Dear colleague,

In a dusty discharge with a given ion species, ion density and pair of temperatures, the fraction of the electrons that remain free is fixed by a single parameter, proportional to the grain radius times the grain density. As this parameter grows, the fraction falls from 1 towards a positive floor, and the charge on a grain comes to be set by the number of ions per grain. I derive these statements here and then put in numbers for a model silane-ammonia plasma with nitride dust.

I use SI units, write e for the positive elementary charge and ε₀ for the vacuum permittivity, and measure temperatures in energy units, so that Boltzmann's constant does not appear. A grain carries the charge −Ze, and a positive Z therefore means an excess of electrons. The results hold under the following eight premises.

(i) A uniform region of plasma contains electrons of density ne and mass me, one species of singly charged positive ions of density ni and mass mi, and identical spherical grains at rest, of radius a and number density nd. There are no negative ions.

(ii) The zero of potential lies in the plasma between the grains. There the electrons and ions have isotropic Maxwellian distributions with temperatures Te and Ti and densities ne and ni. I take these densities to be the volume averages as well, and the region as a whole to be neutral.

(iii) The quantities ni, Te and Ti are given. A source of electron-ion pairs replaces the ions that are lost, and these three quantities stay fixed whenever I vary a or nd. The values you should insert are thus those of the plasma with the dust present.

(iv) The radius a is much smaller than both the grain spacing d = nd^(−1/3) and the Debye length λ, defined by 1/λ² = (e²/ε₀)(ne/Te + ni/Ti). The charge is spread uniformly over the surface. I take the potential around a grain to be central, and its surface value to be that of an isolated sphere in vacuum.

(v) Collection is orbit-limited. Electrons and ions approach a grain from the plasma on classical orbits without collisions, and any particle whose energy and angular momentum allow it to be at the surface gets there, with no barrier further out to turn it back.

(vi) Every electron or ion that reaches the surface leaves its charge on the grain, and the grain emits no charged particles.

(vii) Z is the same for all grains and is treated as a continuous variable, so the results are meant for Z ≫ 1. The collection rates follow the instantaneous value of Z, and the radius is constant while the charge adjusts.

(viii) The electrons are faster than the ions, in the sense that Te/me > Ti/mi.

I begin with the relation between charge and potential. By premise (iv) the surface potential of a grain is

φ = −Ze/(4πε₀a).   (1)

An electron at the surface has the potential energy −eφ. To measure this energy in units of Te, I define

N = 4πε₀aTe/e²,   z = Z/N = Ze²/(4πε₀aTe).   (2)

Thus N is the number of excess electrons that raises the potential energy of a further electron by Te. At the surface an electron has the potential energy zTe, and an ion has −zTe.

Next I need the cross section for collection. Consider a particle of mass m that starts in the plasma with speed v, kinetic energy E = mv²/2 and impact parameter b, and let U be its potential energy at the surface. If it arrives there with radial velocity vr and tangential velocity vt, conservation of angular momentum and of energy in the central field gives

m v b = m vt a,   E = m(vr² + vt²)/2 + U.

The first equation gives vt = vb/a. Inserting this in the second leaves

m vr²/2 = E(1 − b²/a²) − U.

The left side cannot be negative, and by premise (v) this condition is also sufficient for arrival. The particle is therefore collected when b² ≤ a²(1 − U/E). The area of that disc of impact parameters is the cross section,

σ(E) = πa²(1 − U/E) for E > max(0, U).   (3)

A repelled particle with E < U cannot reach the surface at any impact parameter, and its cross section is zero.

The number of particles of one species collected by a grain per unit time is the flux times the cross section, summed over the distribution. For a Maxwellian of density n and temperature T this rate is

ν = n ∫ σ v (m/(2πT))^(3/2) exp(−mv²/(2T)) 4πv² dv.

Substitute x = mv²/(2T) and write u = U/T. Then v³ dv = 2(T/m)² x dx and σ = πa²(1 − u/x). The constant factors combine to

8π (m/(2πT))^(3/2) (T/m)² = √(8T/(πm)) = c,

which is the mean speed of the Maxwellian. The rate becomes

ν = πa² n c ∫ (x − u) exp(−x) dx,   (4)

where x runs from max(0, u) to infinity. For a repelled species u is positive, and the shift s = x − u turns the integral into exp(−u) times the integral of s exp(−s) from zero to infinity, which is 1. For an attracted species u is negative, the lower limit is zero, and the two terms integrate to 1 and −u. Hence

ν = πa² n c exp(−u) for u ≥ 0,
ν = πa² n c (1 − u) for u ≤ 0.   (5)

Both forms reduce to πa²nc for an uncharged grain. I write ce and ci for the mean speeds of the electrons and ions, and introduce the two ratios

τ = Te/Ti,   μ = ci/ce = √(Ti me/(Te mi)).   (6)

Premise (viii) says that μ < 1.

The grains are coupled to one another through neutrality. The positive charge per unit volume is e ni, and the negative charge is e ne + eZ nd, so

ni = ne + Z nd.   (7)

Divide by ni, put Z = Nz, and define the dust parameter

P = N nd/ni = 4πε₀aTe nd/(e² ni).   (8)

The free fraction of the electrons, which I call y, is then

y = ne/ni = 1 − Pz.   (9)

The remaining fraction, Pz = Z nd/ni, sits on the grains. In this relation z is still unknown, and it has to come from the balance of the two collection rates.

By premise (vi), each collected electron raises Z by one and each collected ion lowers it by one, so dZ/dt = νe − νi, where νe and νi are the electron and ion rates. This settles the sign of the charge. Suppose that Z ≤ 0. Then (7) gives ne ≥ ni, the electrons are not repelled, and the ions are not attracted. From (5) and premise (viii),

νe ≥ πa² ni ce > πa² ni ci ≥ νi,

so Z increases. A steady state must therefore have Z > 0. For such a grain the electrons have u = z and the ions have u = −zTe/Ti = −τz, and (5) gives

νe = πa² ne ce exp(−z),   νi = πa² ni ci (1 + τz).   (10)

Now insert ne from (9), use ci = μce, and divide dZ/dt by N. The charge obeys

dz/dt = Ω [(1 − Pz) exp(−z) − μ(1 + τz)],   Ω = πa² ni ce/N.   (11)

In the steady state the bracket vanishes. Written out, the condition is

(1 − Pz) exp(−z) = √(Ti me/(Te mi)) (1 + z Te/Ti).   (12)

Equations (9) and (12) are the central result. The area πa² has cancelled, and the radius and density of the grains enter through P alone, that is, through the product a nd.

To show that (12) determines a single stable state, I multiply it by exp(z) and define

h(z) = μ(1 + τz) exp(z),

so that the steady state satisfies

y = 1 − Pz = h(z).   (13)

The function h starts at h(0) = μ and grows without bound. Its derivative,

h′(z) = μ(1 + τ + τz) exp(z),

is positive for z ≥ 0. The difference G(z) = 1 − Pz − h(z) therefore starts at the positive value 1 − μ, decreases strictly, and tends to minus infinity. It has one positive root, and no more than one, for every P ≥ 0. At that root y = h(z) > μ, so the electron density is positive, as it must be.

Equation (11) can be written as dz/dt = Ω exp(−z) G(z). Below the root G is positive and z rises; above it G is negative and z falls. The steady state is thus stable against a displacement of the charge common to all grains. For a small displacement δz, I expand about the root, where G = 0 and G′ = −(P + h′). This gives d(δz)/dt = −δz/tc, with the relaxation time

tc = exp(z)/[Ω(P + h′(z))].   (14)

The dependence on the amount of dust follows by differentiating (13) with respect to P. One finds −z − P dz/dP = h′ dz/dP, and hence

dz/dP = −z/(P + h′),   dy/dP = h′ dz/dP = −z h′/(P + h′).   (15)

Both derivatives are negative. Adding grains of a given size lowers the charge on each of them and lowers the electron density too, while the total charge on the dust, 1 − y per ion, rises.

If you know the free fraction and want the dust parameter, (13) can be inverted in closed form. Put w = z + 1/τ, so that 1 + τz = τw. The equation y = h(z) becomes

w exp(w) = y exp(1/τ)/(μτ).

The right side is positive, and the solution is the principal branch of the Lambert function W, defined by W(x) exp(W(x)) = x. Combining this with (9), I obtain for μ < y ≤ 1

z = W(y exp(1/τ)/(μτ)) − 1/τ,   P = (1 − y)/z.   (16)

With ni, Te, Ti and mi known, a value of ne thus gives z and P, and (8) then gives a nd = Pe²ni/(4πε₀Te). It does not give a and nd separately. Setting y = 1/2 in (16) yields the dust parameter at which half of the electrons are bound to grains.

Consider now the limit of little dust. At P = 0 we have y = 1, and (16) gives the reduced charge of a lone grain,

z₀ = W(exp(1/τ)/(μτ)) − 1/τ.   (17)

It depends on μ and τ alone, so the charge number Z₀ = Nz₀ is proportional to the radius. Since h(z₀) = 1, the derivative there is h′(z₀) = (1 + τ + τz₀)/(1 + τz₀). Using this in (15) gives the first terms in P,

z = z₀ [1 − P(1 + τz₀)/(1 + τ + τz₀)] + O(P²),
y = 1 − Pz₀ + O(P²).   (18)

To first order, each grain removes from the plasma the Z₀ electrons that it would hold if it were alone.

In the opposite limit of large P, start from y > μ. Equation (9) turns this into

0 < z < (1 − μ)/P,

so z tends to zero as P grows at fixed μ and τ. Because h is continuous, y = h(z) then tends to h(0) = μ, and Pz = 1 − y tends to 1 − μ. In terms of the densities,

ne/ni → μ = √(Ti me/(Te mi)),   Z nd/ni → 1 − μ   as P → ∞.   (19)

At high dust density the charge number therefore approaches (1 − μ) ni/nd, which for μ ≪ 1 is the number of ions per grain, ni/nd, less the small fraction μ of it. The reason for the floor can be read from (10). As z goes to zero, the grain neither repels electrons nor attracts ions, and equal collection rates require ne ce = ni ci. The electron density needed to keep up with the ion flux is then μni.

The approach to the floor follows from the expansion h(z) = μ + μ(1 + τ)z + O(z²). Since z is of order 1/P, so is y − μ, and z = (1 − y)/P equals (1 − μ)/P up to terms of order 1/P². Substituting this in the expansion gives

y = μ + μ(1 + τ)(1 − μ)/P + O(1/P²).   (20)

There is also a bound that holds at every positive P. Since z < 1/P and h increases, y is less than h(1/P). Together with y > μ this gives

1 − μ(1 + τ/P) exp(1/P) < Z nd/ni < 1 − μ.   (21)

The charge number is thus close to ni/nd as soon as μ(1 + τ/P) exp(1/P) is small compared with 1.

For the electron density to come near its floor, a separate condition must be met. Take μ < 1/2 and ask for y ≤ 2μ. By (13) this means (1 + τz) exp(z) ≤ 2, which requires τz < 1. With P = (1 − y)/z and Z = Nz, it follows that

P > (1 − 2μ)τ   and   Z < N/τ = 4πε₀aTi/e².   (22)

A state within a factor of two of the floor can therefore satisfy premise (vii) only if 4πε₀aTi/e² ≫ 1.

In a depositing discharge I let the grains grow slowly compared with tc, so that the steady solution holds at each radius. Both N and P are proportional to a, whereas nd appears in P and not in N. Taking the logarithm of Z = Nz and using (15), I find

∂ln Z/∂ln a = h′/(P + h′),   ∂ln Z/∂ln nd = −P/(P + h′).   (23)

At P = 0 these exponents are 1 and 0. As P grows without bound, h′ tends to μ(1 + τ), and the exponents tend to 0 and −1. The charge of a grain thus passes from being proportional to its radius and independent of the grain density to being independent of its radius and inversely proportional to the grain density. Growth at fixed nd raises P, so by (15) it lowers the electron density throughout.

For the numerical illustration, take a model silane-ammonia plasma that obeys premises (i) to (viii), with NH₄⁺ as its single ion, of mass 18 amu. The remaining parameters are assumed round values, and the results are those of the model. I assume Te = 3 eV, Ti = 0.05 eV and ni = 1.0 × 10¹⁶ m⁻³, with silicon nitride grains of assumed radius a = 50 nm and assumed density nd = 1.0 × 10¹⁴ m⁻³. Equations (2), (6) and (8) give

N = 104,   τ = 60,   μ = 7.13 × 10⁻⁴,   P = 1.04.

By (17) a lone grain would have z₀ = 2.31 and carry Z₀ = 240 electrons. If every grain kept that charge, the dust would hold 2.40 electrons per ion, which is more than neutrality permits. Solving (12) instead gives

z = 0.873,   Z = 90.9,   φ = −2.62 V,
ne/ni = 0.0910,   ne = 9.10 × 10¹⁴ m⁻³.

The grains hold the fraction Z nd/ni = 0.909 of the electrons, which lies between the bounds 0.891 and 0.9993 of (21). Each grain collects electrons at the rate 3.46 × 10⁶ s⁻¹ and ions at the same rate, and its charge relaxes in tc = 2.22 μs. The Debye length is 16.6 μm and the grain spacing is 21.5 μm. Each exceeds the radius more than a hundredfold, in keeping with premise (iv).

Keeping the other parameters and changing the assumed grain density, the same equation gives these states:

nd = 1.0 × 10¹² m⁻³:   P = 0.0104,   Z = 239,   ne/ni = 0.976
nd = 1.0 × 10¹³ m⁻³:   P = 0.104,   Z = 222,   ne/ni = 0.778
nd = 1.0 × 10¹⁴ m⁻³:   P = 1.04,   Z = 90.9,   ne/ni = 0.0910
nd = 5.0 × 10¹⁴ m⁻³:   P = 5.21,   Z = 19.8,   ne/ni = 0.0107

By (16), half of the electrons are bound at P = 0.272, which corresponds to nd = 2.61 × 10¹³ m⁻³. In the last row Z falls short of ni/nd = 20 by 1.1 per cent, although the electron density is still 15.0 times its floor. Here N/τ = 1.74, so by (22) these grains would carry fewer than two electrons each before ne came within a factor of two of the floor, and such a state lies outside premise (vii).

Compared with the charge on a grain relative to its lone value, Z/Z₀, the free fraction ne/ni falls earlier and further, as the figure shows against nd for a = 50 nm, ni = 1.0 × 10¹⁶ m⁻³, Te = 3 eV and Ti = 0.05 eV. The charge stays near Z₀ = 240 while most of the electrons are free, and then bends over to join the line Z = ni/nd, on which all of them would be bound. At the right edge the charge follows this line closely, while ne/ni is still well above its floor μ.

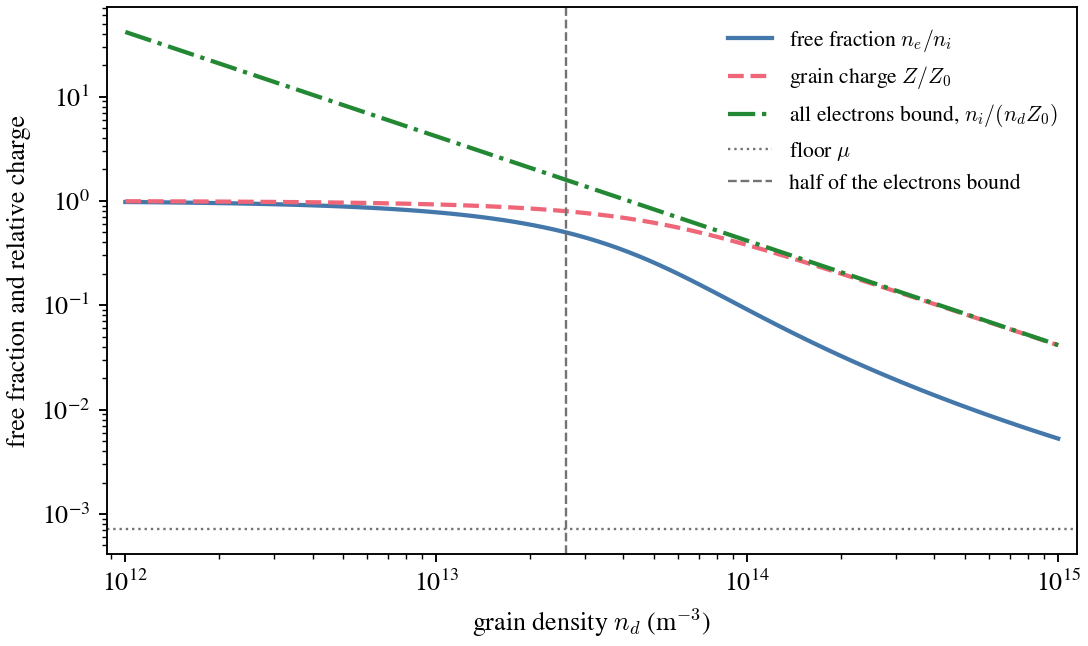

Finally, return to nd = 1.0 × 10¹⁴ m⁻³ and let nitride deposit on the grains. The exponent of the radius in (23) is 0.157 at the start. When the radius has doubled to 100 nm, the dust parameter is 2.08 and the charge number has risen from 90.9 to 96.7, while the electron density has fallen by a factor of 2.78, to 3.27 × 10¹⁴ m⁻³.